# Discrete ambiguities of phase-shift analysis

**Question.** (a) Find all polynomial amplitudes of a spinless particle that give the same differential cross section at one energy. (b) For spin 1/2, show that sign reversal of the phases and the Minami exchange keep the unpolarised cross section. (c) Find the ambiguity that remains when the Sherman function is known as well. (d) Apply the results to a model of low-energy electron–caesium scattering.

## Premises and conventions

**P1.** A particle of mass $m_e$ and energy $E=\hbar^2k^2/2m_e$ is scattered by a fixed, spinless centre without internal states. The interaction is invariant under rotations and under space inversion.

**P2.** The stationary wave has the asymptotic form $e^{i\mathbf k\cdot\mathbf r}\chi+r^{-1}e^{ikr}M\chi$. For a spinless particle $\chi=1$ and $M$ is the scalar amplitude $f$. For spin 1/2, $\chi$ is a spinor and $M$ is a $2\times2$ matrix. The angle between the incident and final directions $\hat{\mathbf k}$ and $\hat{\mathbf k}'$ is $\theta$, and $x=\cos\theta$. A star denotes complex conjugation.

**P3.** The scattering is elastic, so each partial wave has a real phase shift $\delta$, defined modulo $\pi$, and a partial amplitude

$$a=\frac{e^{2i\delta}-1}{2i}=e^{i\delta}\sin\delta=\frac{1}{\cot\delta-i}.$$

**P4.** Every set of phases considered has finitely many non-zero members, and at least one. For spin 1/2, all sets compared obey the same bound $j\le J$ on the total angular momentum.

**P5.** The data are known without error at all angles, at a single energy.

For an arbitrary complex number $a$ define $\eta=|1+2ia|$, so that $\eta^2$ is the ratio of outgoing to incoming flux in that wave. Expanding the modulus gives

$$\eta^2=1-4\left(\operatorname{Im}a-|a|^2\right).\tag{1}$$

Thus $a$ belongs to a real phase precisely when $\eta=1$, that is, when $\operatorname{Im}a=|a|^2$.

We call an amplitude a *candidate* if it satisfies P4, reproduces the data and obeys the optical theorem. We call it a *solution* if, in addition, $\eta=1$ in every partial wave.

## (a) Spinless particle

### Step 1. The amplitude as a product

Let $L$ be the highest orbital angular momentum with a non-zero phase. The dimensionless amplitude

$$F(x)=kf=\sum_{l=0}^{L}(2l+1)\,a_lP_l(x)\tag{2}$$

is a polynomial of degree $L$, and the differential cross section is $I=|F|^2/k^2$. The Legendre polynomials obey $\int_{-1}^1P_lP_{l'}\,dx=2\delta_{ll'}/(2l+1)$ and $P_l(1)=1$. With $\sigma_{\rm tot}=\int I\,d\Omega$ it follows that

$$\frac{k^2\sigma_{\rm tot}}{4\pi}=\sum_l(2l+1)|a_l|^2,\qquad \operatorname{Im}F(1)=\sum_l(2l+1)\operatorname{Im}a_l .\tag{3}$$

For real phases the two sums agree term by term, which gives the optical theorem

$$\operatorname{Im}F(1)=\frac{k^2\sigma_{\rm tot}}{4\pi}.\tag{4}$$

By P4 the right side is positive. Hence $F(1)\ne0$, and none of the $L$ complex roots $w_i$ of $F$ equals 1. By the fundamental theorem of algebra,

$$F(x)=F(1)\prod_{i=1}^{L}\frac{x-w_i}{1-w_i}.\tag{5}$$

### Step 2. Conjugating a root keeps the cross section

For real $x$ the numbers $x-w_i$ and $x-w_i^*$ are complex conjugates and have the same modulus. This holds at $x=1$ too, so

$$\left|\frac{x-w_i^*}{1-w_i^*}\right|=\left|\frac{x-w_i}{1-w_i}\right|.$$

The replacement $w_i\to w_i^*$ in (5), called a *flip*, therefore leaves $I$ and $\sigma_{\rm tot}$ unchanged. Each factor equals 1 at $x=1$ before and after the flip, so $F(1)$ is unchanged and (4) still holds.

The roots can be flipped independently, which gives up to $2^L$ candidates with the same forward amplitude. Flipping a real root changes nothing, and roots that are equal or mutually conjugate produce repeated candidates. The number $2^L$ is reached when no root is real and no two roots are equal or conjugate.

### Step 3. The list is complete up to the sign of Re F(1)

Let $H$ be any candidate, and let a bar denote the polynomial with conjugated coefficients. For real $x$ we have $|F|^2=F\bar F$, so

$$H(x)\bar H(x)=F(x)\bar F(x)\qquad(-1\le x\le1).$$

Polynomials that agree on an interval are identical. Hence $H$ has degree $L$, and $H\bar H$ has the roots $w_i$ and $w_i^*$.

A real root has half the multiplicity in $H$ that it has in the product, and the same is true for $F$. For a non-real pair $\{w,w^*\}$, the multiplicity of $w$ in $H\bar H$ is the number of roots of $H$ that lie in this pair. That number is therefore the same for $H$ and $F$. Thus the roots of $H$ follow from those of $F$ by flips.

It remains to fix $H(1)$. The data at $x=1$ give $|H(1)|=|F(1)|$, and (4) gives $\operatorname{Im}H(1)=\operatorname{Im}F(1)$. The real parts then agree up to sign:

$$H(1)=F(1)\qquad\text{or}\qquad H(1)=-F(1)^*.\tag{6}$$

The candidates form two families, each with at most $2^L$ members. The families coincide if $\operatorname{Re}F(1)=0$.

### Step 4. Sign reversal connects the two families

Reversing a phase gives

$$a(-\delta)=-e^{-i\delta}\sin\delta=-a(\delta)^*.\tag{7}$$

The $P_l$ are real for real $x$, so reversing all phases turns $F$ into $-F^*$ and keeps $I$. In the form (5), this operation flips every root and replaces $F(1)$ by $-F(1)^*$. It therefore maps the first family one-to-one onto the second.

It also keeps each $\eta_l$, because $|1-2ia^*|=|1+2ia|$, so it maps solutions to solutions. There are consequently **at most $2^L$ solutions up to the overall sign of the phases**, and at most $2^{L+1}$ in all.

### Step 5. Unitarity selects among the candidates

The partial amplitudes of a candidate $H$ are $\tfrac12\int_{-1}^1HP_l\,dx$. They obey (3) and (4), so by (1)

$$\sum_{l=0}^{L}(2l+1)\left(1-\eta_l^2\right)=0.\tag{8}$$

This is one condition, whereas a solution must make each of the $L+1$ terms vanish. If some term is non-zero, at least one term is negative. A candidate that is not a solution thus has a wave with $\eta_l>1$, in which more flux leaves than enters.

Both outcomes occur for $L=2$. Since $x^2=(2P_2+1)/3$, the polynomial $K(x-w_1)(x-w_2)$ has

$$a_0=K\left(w_1w_2+\tfrac13\right),\qquad a_1=-\tfrac13K(w_1+w_2),\qquad a_2=\tfrac{2}{15}K .$$

Take $K=\tfrac34(3+i)$, $w_1=(-2+i)/5$ and $w_2=(4-3i)/5$. Then

$$a_0=i,\qquad a_1=\frac{-2+i}{5},\qquad a_2=\frac{3+i}{10},$$

which belong to real phases with $(\cot\delta_0,\cot\delta_1,\cot\delta_2)=(0,-2,3)$.

Flipping $w_2$ in (5) multiplies $K$ by $(1-w_2)/(1-w_2^*)=(-4+3i)/5$ and so turns it into $\tfrac34(-3+i)$. The new partial amplitudes are

$$a_0=\frac{3+i}{10},\qquad a_1=\frac{1+i}{2},\qquad a_2=\frac{-3+i}{10}.$$

These again belong to real phases, now with cotangents $(3,1,-3)$. This second solution is not the sign reverse of the first.

Flipping $w_1$ instead gives $\eta_2$ = 1.16, and flipping both roots gives $\eta_2$ = 0.825. Neither is a solution. With the sign reverses included, this cross section has four solutions.

## (b) Spin 1/2

### Step 6. The amplitude matrix

Rotational invariance conserves $j$, and inversion invariance conserves the parity $(-1)^l$. The two values $l=j\pm\tfrac12$ have opposite parity, so they do not mix. Each wave then has its own phase $\delta_{l\pm}$ and amplitude $a_{l\pm}$, where the sign refers to $j=l\pm\tfrac12$. For $l=0$ there is no lower value of $j$, and we put $a_{0-}=0$.

Let $\boldsymbol\sigma$ be the Pauli matrices and $\boldsymbol\ell$ the orbital angular momentum in units of $\hbar$. From $j(j+1)=l(l+1)+\tfrac34+\boldsymbol\sigma\cdot\boldsymbol\ell$, the operator $\boldsymbol\sigma\cdot\boldsymbol\ell$ has the eigenvalues $l$ and $-(l+1)$ in the two states. The projectors on them are

$$\Lambda_+=\frac{l+1+\boldsymbol\sigma\cdot\boldsymbol\ell}{2l+1},\qquad \Lambda_-=\frac{l-\boldsymbol\sigma\cdot\boldsymbol\ell}{2l+1}.$$

The matrix $kM$ follows from (2) on replacing $a_l$ by $a_{l+}\Lambda_++a_{l-}\Lambda_-$, with $\boldsymbol\ell$ acting on the direction $\hat{\mathbf k}'$. Writing $P_l'=dP_l/dx$, the chain rule gives

$$\boldsymbol\ell\,P_l(\hat{\mathbf k}\cdot\hat{\mathbf k}')=-i\,(\hat{\mathbf k}'\times\hat{\mathbf k})\,P_l'=i\sin\theta\,P_l'\,\hat{\mathbf n},\qquad \hat{\mathbf n}=\frac{\hat{\mathbf k}\times\hat{\mathbf k}'}{\sin\theta}.$$

Therefore $kM=F+iG\,\boldsymbol\sigma\cdot\hat{\mathbf n}$, where now

$$F=\sum_l\left[(l+1)a_{l+}+l\,a_{l-}\right]P_l,\qquad G=\sin\theta\sum_l\left(a_{l+}-a_{l-}\right)P_l'.\tag{9}$$

### Step 7. The observables

Quantise the spin along $\hat{\mathbf n}$. Then $kM$ is diagonal, with the entries $A_\pm=F\pm iG$. As $F$ is even and $G$ is odd in $\theta$, both entries are values of one function:

$$A(\theta)=F+iG,\qquad A_\pm=A(\pm\theta).$$

A beam of polarisation $\mathbf P$ has the density matrix $\rho=\tfrac12(1+\boldsymbol\sigma\cdot\mathbf P)$, whose diagonal elements are $\tfrac12(1\pm\mathbf P\cdot\hat{\mathbf n})$. Its cross section is $\operatorname{tr}(M\rho M^\dagger)=I\,(1+S\,\mathbf P\cdot\hat{\mathbf n})$, with

$$k^2I=\frac{|A_+|^2+|A_-|^2}{2}=|F|^2+|G|^2,\qquad S=\frac{|A_+|^2-|A_-|^2}{2k^2I}=\frac{2\operatorname{Im}(FG^*)}{k^2I}.\tag{10}$$

Here $I$ is the unpolarised cross section and $S$ is the Sherman function, defined where $I>0$.

Now let $\mathbf P$ lie in the scattering plane, with components $P_1$ and $P_2$ along axes that form a right-handed set with $\hat{\mathbf n}$. The off-diagonal element $\tfrac12(P_1-iP_2)$ of $\rho$ is multiplied, after scattering and normalisation, by

$$W=T+iU=\frac{A_+A_-^*}{k^2I}=\frac{|F|^2-|G|^2+2i\operatorname{Re}(FG^*)}{k^2I}.\tag{11}$$

The final polarisation is then $S\hat{\mathbf n}+T\,\mathbf P+U\,\mathbf P\times\hat{\mathbf n}$. The real numbers $T$ and $U$ are the spin-rotation parameters.

### Step 8. Grouping the waves of equal j

Put $j=m+\tfrac12$, with $m=0,\dots,N-1$ and $N=J+\tfrac12$. The two waves of this $j$ have the amplitudes $\alpha_m=a_{m,+}$ and $\beta_m=a_{m+1,-}$. Collecting their coefficients in (9) gives

$$A(\theta)=\sum_{m=0}^{N-1}\left(\alpha_mu_m+\beta_mv_m\right),$$

$$u_m=(m+1)P_m+i\sin\theta\,P_m',\qquad v_m=(m+1)P_{m+1}-i\sin\theta\,P_{m+1}'.$$

By inspection $u_m(-\theta)=u_m(\theta)^*$, and likewise for $v_m$. Multiplying $u_m(-\theta)$ by $e^{-i\theta}=x-i\sin\theta$ gives

$$e^{-i\theta}u_m(-\theta)=\left[(m+1)xP_m-(1-x^2)P_m'\right]-i\sin\theta\left[(m+1)P_m+xP_m'\right].$$

By the Legendre recurrence relations, the first bracket is $(m+1)P_{m+1}$ and the second is $P_{m+1}'$. The right side is therefore $v_m$, and

$$A(\theta)=\sum_{m=0}^{N-1}\left[\alpha_m\,u_m(\theta)+\beta_m\,e^{-i\theta}u_m(-\theta)\right].\tag{12}$$

### Step 9. The three transformations

**Sign reversal R** changes every $\delta$ into $-\delta$. By (7), $\alpha_m\to-\alpha_m^*$ and $\beta_m\to-\beta_m^*$. Conjugating $u_m$ or $v_m$ reverses its argument, so

$$A^R(\theta)=-A(-\theta)^*.$$

Thus $A_\pm\to-A_\mp^*$. The two moduli are interchanged, and the product $A_+A_-^*$ is unchanged.

**The Minami exchange X** swaps the two phases of equal $j$, for all $j$ at once: $s_{1/2}\leftrightarrow p_{1/2}$, $p_{3/2}\leftrightarrow d_{3/2}$, and so on. It puts $\alpha_m\leftrightarrow\beta_m$ in (12). The same sum results from reversing $\theta$ in (12) and multiplying by $e^{-i\theta}$, so

$$A^X(\theta)=e^{-i\theta}A(-\theta).$$

Thus $A_\pm\to e^{\mp i\theta}A_\mp$. The moduli are again interchanged, and $A_+A_-^*\to e^{-2i\theta}(A_+A_-^*)^*$.

**The combination C** applies both operations:

$$A^C(\theta)=e^{-i\theta}A^R(-\theta)=-e^{-i\theta}A(\theta)^*.\tag{13}$$

Each modulus is kept, and $A_+A_-^*$ changes as under X.

All three operations turn real phases into real phases and respect $j\le J$. Substitution in (10) and (11) gives:

| Set | Cross section | Sherman function | Spin rotation |
|---|---|---|---|
| original | $I$ | $S$ | $W$ |
| R | $I$ | $-S$ | $W$ |
| X | $I$ | $-S$ | $e^{-2i\theta}W^*$ |
| C | $I$ | $S$ | $e^{-2i\theta}W^*$ |

**All four sets have the same unpolarised cross section at every angle.**

## (c) What the Sherman function leaves open

### Step 10. Separating the four sets

A non-zero value of $S$ at one angle excludes R and X. It does not exclude C, which reproduces both $I$ and $S$ at every angle. The set C coincides with the original precisely when $\delta_{m,+}+\delta_{m+1,-}\equiv0\pmod\pi$ for every $m$. In every other case $I$ and $S$ admit at least two solutions.

The spin rotations of these two solutions differ by

$$W-e^{-2i\theta}W^*=2i\,e^{-i\theta}\left(T\sin\theta+U\cos\theta\right).\tag{14}$$

A determination of $W$ separates them at any angle where $T\sin\theta+U\cos\theta\ne0$.

### Step 11. All candidates for given I and S

By (10), $|A(\pm\theta)|^2=k^2I\,(1\pm S)$. Knowing $I$ and $S$ is therefore the same as knowing $|A|$ on the whole unit circle $z=e^{i\theta}$.

The function $u_m$ is a trigonometric polynomial of degree $m$, so its powers of $z$ lie between $-m$ and $m$. By (12), those of $A$ lie between $-N$ and $N-1$. Hence $B(z)=z^NA$ is a polynomial of degree at most $2N-1=2J$.

For real phases the optical theorem reads $\operatorname{Im}A(0)=k^2\sigma_{\rm tot}/4\pi>0$. So $B(1)=A(0)$ is non-zero, and

$$B(z)=A(0)\prod_{i=1}^{2J}\varphi_i(z),\qquad \varphi_i(z)=\frac{z-z_i}{1-z_i}.\tag{15}$$

If the degree is below $2J$, the missing roots are counted as $z_i=\infty$, with $\varphi_i=1$.

On the unit circle $z^*=1/z$, so the factor

$$\tilde\varphi_i(z)=\frac{1-z_i^*z}{1-z_i^*}=z\,\varphi_i(z)^*\tag{16}$$

has the same modulus as $\varphi_i$ there. It also equals 1 at $z=1$. A flip now means $\varphi_i\to\tilde\varphi_i$, which moves the root to $1/z_i^*$. In particular it exchanges $0$ and $\infty$, whose factors are $z$ and 1.

On the circle, $z^{2J}|B|^2=|A(0)|^2\prod_i\varphi_i\tilde\varphi_i$, so the data fix this polynomial and its roots. The counting of Step 3 applies with the pairs $\{z_i,1/z_i^*\}$ in place of $\{w_i,w_i^*\}$ and with the unit circle in place of the real axis. Every candidate thus arises by flips and has the forward value $A(0)$ or $-A(0)^*$, as in (6).

Finally, (13) gives

$$B^C=-z^{2J}B^*=-A(0)^*\prod_i\tilde\varphi_i .$$

So C flips all roots and maps one family onto the other, taking solutions to solutions. **Under P1–P5, $I$ and $S$ admit at most $2^{2J}$ solutions up to the operation C.** They are found by testing $\eta=1$ on the candidates with forward value $A(0)$.

## (d) Numerical illustration: an electron–caesium model

Model the caesium atom as the fixed, spinless centre of P1, and take electrons of energy $E$ = 0.5 eV, for which $k$ = 3.62 nm⁻¹. Assume the phases −0.6 rad for $s_{1/2}$, 1.2 rad for $p_{1/2}$ and 0.8 rad for $p_{3/2}$, with all others zero. The results that follow are those of this model. Its $I(\theta)$ and $S(\theta)$ serve as the data, and the analysis admits $j\le J=\tfrac32$.

**The four related sets.** For this bound, (9) becomes

$$F=\alpha_0+(2\alpha_1+\beta_0)\,x+2\beta_1P_2(x),\qquad G=\sin\theta\,(\alpha_1-\beta_0-3\beta_1x).$$

The phases of the four sets, in radians, are:

| Set | $s_{1/2}$ | $p_{1/2}$ | $p_{3/2}$ | $d_{3/2}$ |
|---|---|---|---|---|
| original | -0.6 | 1.2 | 0.8 | 0 |
| R | 0.6 | -1.2 | -0.8 | 0 |
| X | 1.2 | -0.6 | 0 | 0.8 |
| C | -1.2 | 0.6 | 0 | -0.8 |

Each has $\sigma_{\rm tot}$ = 212 Å². Evaluating (10) and (11) separately for each set at $\theta=2\pi/3$ gives:

| Set | $I$ (Å²/sr) | $S$ | $T$ | $U$ |
|---|---|---|---|---|
| original | 13.7 | -0.485 | 0.874 | 0.038 |
| R | 13.7 | 0.485 | 0.874 | 0.038 |
| X | 13.7 | 0.485 | -0.404 | 0.775 |
| C | 13.7 | -0.485 | -0.404 | 0.775 |

The sign of the Sherman function excludes R and X.

**Search for further solutions.** With $u_0=1$ and $u_1=(3z+z^{-1})/2$, equation (12) gives

$$B(z)=\tfrac32\alpha_1z^3+\left(\alpha_0+\tfrac12\beta_1\right)z^2+\left(\beta_0+\tfrac12\alpha_1\right)z+\tfrac32\beta_1 .$$

Conversely, a candidate $b_3z^3+b_2z^2+b_1z+b_0$ has the partial amplitudes

$$\alpha_0=b_2-\tfrac13b_0,\qquad \beta_0=b_1-\tfrac13b_3,\qquad \alpha_1=\tfrac23b_3,\qquad \beta_1=\tfrac23b_0 .$$

The model has $\beta_1=0$, so one root is $z_3=0$. The remaining quadratic has the roots $z_1$ and $z_2$, with real and imaginary parts (0.208, −1.36) and (−0.118, 0.847). Equations (15) and (16) then give $2^3=8$ candidates with forward value $A(0)$. The largest $\eta$ among the four waves of each candidate is:

| Flipped among $z_1$, $z_2$ | $z_3$ kept | $z_3$ flipped |
|---|---|---|
| neither | 1.000 | 1.127 |
| $z_1$ | 1.185 | 1.568 |
| $z_2$ | 1.450 | 1.093 |
| both | 1.616 | 1.616 |

The first entry is the original set. Each of the other seven candidates has a wave with $\eta>1$ and is rejected.

By Step 11, the cross section and Sherman function of this model therefore admit **two solutions with $j\le\tfrac32$: the original set and its partner C**. At $\theta=2\pi/3$ the original set has $T\sin\theta+U\cos\theta$ = 0.738, which is non-zero, so by (14) the spin rotation separates them. The value $T$ = 0.874 selects the original set, and $T$ = -0.404 selects C.

The plot below shows $S$ and $T$ against $\theta$ for the four sets of the model at $E$ = 0.5 eV, which all have the same cross section; the vertical line marks the angle used above. The original set and C share one curve of $S$ but follow different curves of $T$. No two sets share both curves, so $S$ and $T$ together tell all four apart, though not in the forward and backward directions, where every set has $S=0$ and $T=1$.

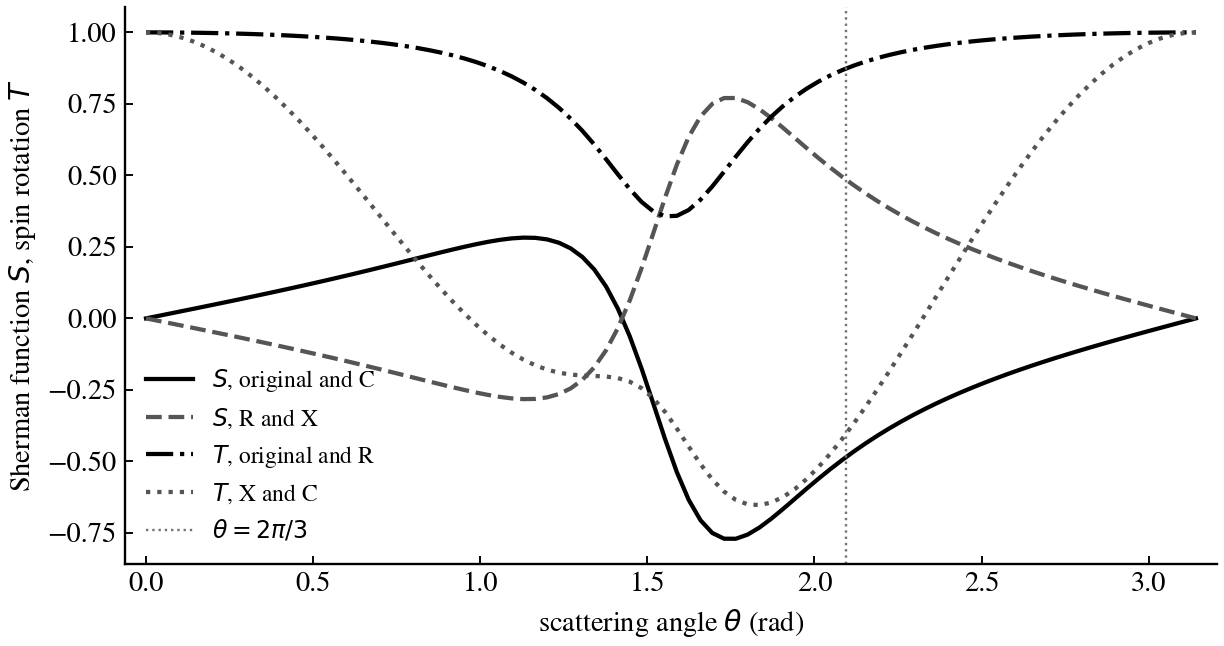

